Inverted magnetoresistance through an off-centre resonant defect: what changes it?

Question

A Co/AlOx/Co junction of very small area conducts through one oxygen vacancy in the barrier. The vacancy sits closer to the left electrode, and its level lies at the Fermi energy. The tunnel magnetoresistance is then negative: the junction conducts better with antiparallel magnetisations. Change one condition at a time:

1. move the vacancy to the middle of the barrier;
2. shift its level away from the Fermi energy;
3. raise the temperature;
4. enlarge the junction area;
5. replace the right electrode by one of opposite spin polarisation.

What happens to the sign and the size of the magnetoresistance in each case?

Model and conventions

The tunnel magnetoresistance is TMR = (G_P − G_AP)/G_AP, where G_P and G_AP are the linear-response conductances for parallel and antiparallel magnetisations. The polarisation of an electrode is P = (ρ_maj − ρ_min)/(ρ_maj + ρ_min), with the majority and minority densities of states at the Fermi energy. P₁ belongs to the left electrode and P₂ to the right one.

The vacancy is modelled as one orbital level at the same energy for both spins. Electrons on it do not interact, keep their spin and tunnel coherently. The label σ = +1 marks the majority spin of the left electrode, σ = −1 its minority spin. The level widths are proportional to the electrode densities of states and do not depend on energy:

Γ_Lσ = W_L(1 + σP₁)
Γ_Rσ = W_R(1 + σP₂) for parallel magnetisations
Γ_Rσ = W_R(1 − σP₂) for antiparallel magnetisations

W_L and W_R are the spin-averaged widths. They depend on the displacement s of the vacancy from the middle towards the left electrode:

W_L = w exp(2κs), W_R = w exp(−2κs)

Here κ is the decay constant of the wave function in the barrier, and w is the width that each electrode gives to a centred level.

The numbers below belong to a model junction, not to measured cobalt or aluminium oxide. Both electrodes have the assumed polarisation P = 0.4. The assumed decay constant is κ = 7 nm⁻¹, and the assumed centred width is w = 0.1 meV. The vacancy is displaced by s = 0.2 nm. This gives W_L = 1.64 meV and W_R = 0.00608 meV. Even the smaller of the two left widths exceeds the larger right width by a factor of 116.

The starting result

For one non-interacting level the Breit–Wigner formula gives the transmission of each spin:

T_σ = Γ_Lσ Γ_Rσ / [Δ² + (Γ_Lσ + Γ_Rσ)²/4]

Δ is the distance of the electron energy from the level. At zero temperature the Landauer formula gives G = (e²/h) Σ_σ T_σ at the Fermi energy. On resonance Δ = 0, and for Γ_L ≫ Γ_R the transmission becomes

T_σ = 4Γ_Rσ/Γ_Lσ

The left width stands in the denominator. A spin with many states in the left electrode has a broad level, and a broad level has a low peak. Summing over spins gives

Σ_σ T_σ = 8(W_R/W_L)(1 − P₁P₂)/(1 − P₁²) for parallel magnetisations
Σ_σ T_σ = 8(W_R/W_L)(1 + P₁P₂)/(1 − P₁²) for antiparallel magnetisations

The ratio of the two lines yields

TMR = −2P₁P₂/(1 + P₁P₂)

For the model junction this is -27.6 %. It is the reference value for all five changes.

A more general form helps with the predictions. For Γ_L ≫ Γ_R the transmission is T_σ = 2πΓ_Rσ A_σ, where A_σ is the spectral density of the level at the Fermi energy, broadened by the left electrode:

A_σ = (1/2π) Γ_Lσ/(Δ² + Γ_Lσ²/4)

Define the polarisation of the level as Q = (A₊ − A₋)/(A₊ + A₋). The parallel conductance is then proportional to 1 + QP₂ and the antiparallel one to 1 − QP₂, so that

TMR = 2QP₂/(1 − QP₂)

The right electrode thus probes the level as if it were a magnetic electrode of polarisation Q. On resonance A_σ = 2/(πΓ_Lσ), hence Q = −P₁, and the starting result returns. For Changes 2 and 3, ask what the change does to Q.

Change 1: the vacancy moves to the middle

Reasoning. Take equal electrodes, P₁ = P₂ = P. With parallel magnetisations and a centred level, the left and right widths are equal for each spin. Equal widths on resonance give T_σ = 1, the largest value the Breit–Wigner formula allows. With antiparallel magnetisations each spin meets one large and one small width, and its transmission is below 1. The parallel state therefore conducts better, and the TMR must turn positive.

Calculation. The condition Γ_L ≫ Γ_R no longer holds, so both widths stay in the formula. Let q = tanh(2κs), which equals (W_L − W_R)/(W_L + W_R). On resonance the transmissions are

parallel: T_σ = 1 − q²
antiparallel: T_σ = (1 − q²)(1 − P²)/(1 + σPq)²

Summing over the spins and dividing gives

G_P/G_AP = (1 − P²q²)² / [(1 − P²)(1 + P²q²)]

In the middle q = 0, and TMR = P²/(1 − P²) = 19.0 %. At the original displacement of 0.2 nm the same formula gives -27.0 %, which may be compared with the limiting value of -27.6 %.

The ratio falls steadily as q² grows, because its numerator falls and its denominator rises. There is thus one displacement on each side of the middle at which the TMR vanishes. Setting the ratio to 1 and writing u = P²q² gives u² − (3 − P²)u + P² = 0. The root below 1 is

u = {3 − P² − √[(3 − P²)² − 4P²]}/2

and the displacement follows from tanh(2κs) = √u/P. For the model junction it is 0.0495 nm. A vacancy closer to the middle than this gives a positive TMR, and one farther out gives a negative TMR.

The formula contains q², so a vacancy at −s gives the same TMR as one at +s. Moving the defect to the mirror position near the right electrode changes nothing.

Change 2: the level shifts away from the Fermi energy

Reasoning. Let the electrostatic potential at the vacancy shift the level by Δ for both spins. At the peak the narrow level has the higher spectral density. In the tails the order is reversed: for Δ much larger than the widths, A_σ is proportional to Γ_Lσ, so the broad level wins. Q therefore passes from −P₁ to +P₁, and the TMR turns from negative to positive. The change of sign should occur at a shift comparable with W_L, since that width sets the energy scale of the level.

Calculation. With y = 2Δ/W_L the spectral densities are proportional to (1 + σP₁)/[y² + (1 + σP₁)²]. Inserting them into the definition of Q gives

Q = P₁ [y² − (1 − P₁²)] / [y² + (1 − P₁²)]

The sign changes at y² = 1 − P₁², that is, at

|Δ| = (W_L/2)√(1 − P₁²)

This is half the geometric mean of the two left widths. The right polarisation P₂ does not enter. In the model junction the sign changes at 0.754 meV.

A shift of 0.3 meV gives a TMR of -20.8 %, still inverted. A shift of 3 meV gives 32.8 %. For large shifts Q tends to P₁, and the TMR tends to Julliere's value 2P₁P₂/(1 − P₁P₂) = 38.1 %. The direction of the shift is irrelevant because Δ enters squared.

Change 3: the temperature rises

Reasoning. Leave the level at the Fermi energy. Heating makes electrons from a range of about kT around the Fermi energy contribute. This range takes in the tails as well as the peak. It is tempting to expect the positive TMR of Change 2, but the average has to be taken over the whole line. The spectral density of each spin has unit area, whatever its width. When kT is much larger than W_L, both spins contribute equal areas and Q tends to zero. In the limit Γ_R/Γ_L → 0, heating should therefore remove the inversion without making the TMR positive.

Calculation. The spectral density must be averaged with the weight −df/dE, where f is the Fermi function. Write the Lorentzian as

A_σ(E) = (1/π) ∫₀^∞ exp(−Γ_Lσ t/2) cos(Et) dt

with E measured from the level. The thermal average of cos(Et) is πkTt/sinh(πkTt). Expanding 1/sinh(πkTt) in the exponentials 2 exp[−(2n + 1)πkTt], with n = 0, 1, 2, …, and integrating term by term gives

⟨A_σ⟩ = ψ₁(1/2 + Γ_Lσ/(4πkT)) / (2π²kT)

where ψ₁(z) = Σ_n (n + z)⁻² is the trigamma function. Q is now formed from these averages.

Each term of ψ₁ falls as z grows. The spin with the larger left width therefore has the smaller average at every temperature. For P₁ > 0 this means Q < 0, so with P₂ > 0 the TMR stays negative at every finite temperature in the limit Γ_R/Γ_L → 0. Expanding for kT ≫ W_L gives

Q → −7ζ(3) P₁W_L/(π³kT)

with the Riemann zeta function ζ. The inversion fades as 1/T.

For the model junction the TMR is -18.7 % at 4 K and -3.7 % at 40 K. Comparing Changes 2 and 3 gives a useful lesson: a shift selects a tail, whereas heating collects the whole line.

The plot below compares the two changes on one energy scale, which stands for |Δ| at zero temperature and for kT at Δ = 0, in the limit Γ_R/Γ_L → 0 with P₁ = P₂ = 0.4 and W_L = 1.64 meV. Both curves start near the reference value of -27.6 %. The curve for the shift crosses zero at 0.754 meV and climbs towards Julliere's value, whereas the curve for heating approaches zero from below and never crosses it.

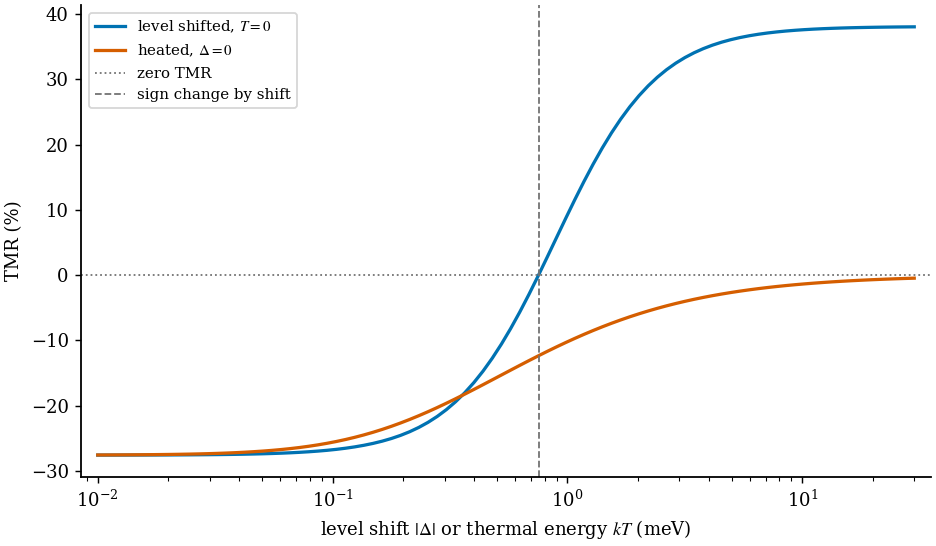

Change 4: the junction area grows

Reasoning. Keep the single vacancy and add barrier area without further defects. Electrons tunnel directly through the added area, and this current obeys Julliere's model, with a positive TMR. The direct conductance grows with the area while the resonant conductance stays fixed. The total TMR must rise from its negative value, cross zero and approach Julliere's value.

Calculation. Let the two currents flow at different places, so that their conductances add. In units of e²/h the direct conductance is g_d(1 + P₁P₂) for parallel and g_d(1 − P₁P₂) for antiparallel magnetisations, with g_d = τA. Here A is the area and τ = 2 × 10⁻⁵ nm⁻² is an assumed transmission per area. From the starting result, the resonant conductance is g_r(1 − P₁P₂) and g_r(1 + P₁P₂), with

g_r = 8(W_R/W_L)/(1 − P₁²)

Adding the conductances and forming the TMR gives

TMR = 2mP₁P₂/(1 − mP₁P₂), m = (g_d − g_r)/(g_d + g_r)

This has the earlier form with Q = mP₁. The sign changes when g_d = g_r, at the area A = g_r/τ. For the model junction this is 1760 nm², a square with a side of 42.0 nm.

A square junction with a side of 10 nm has a TMR of -25.0 %. With a side of 200 nm it has 34.3 %. This explains the condition of very small area in the question: a larger area hides the inverted signal of the vacancy beneath the direct current.

Change 5: the right electrode has the opposite polarisation

Reasoning. Replace the right electrode by a model ferromagnet of polarisation −P₂. At the Fermi energy its minority spins now have the larger density of states. As far as the widths are concerned, this does the same as reversing its magnetisation. The values of G_P and G_AP change places, and the TMR turns positive. Its size changes too, because the TMR is referred to G_AP, which is now the smaller conductance.

Calculation. Exchanging G_P and G_AP turns a value TMR into −TMR/(1 + TMR). Applied to the starting result, this gives

TMR = +2P₁P₂/(1 − P₁P₂)

where P₂ is the polarisation before the replacement. For the model junction the TMR goes from -27.6 % to 38.1 %. This equals Julliere's value for the original pair of electrodes. A positive TMR by itself therefore does not reveal whether the current is direct or resonant.

Summary for the model junction

Condition | TMR
Reference: off-centre, on resonance, zero temperature, no direct current | -27.6 %
Vacancy in the middle | 19.0 %
Level shifted by 3 meV | 32.8 %
Temperature 40 K | -3.7 %
Square area with a side of 200 nm | 34.3 %
Right polarisation reversed | 38.1 %

Four of the changes reverse the sign. Heating to 40 K reduces the size and keeps the sign.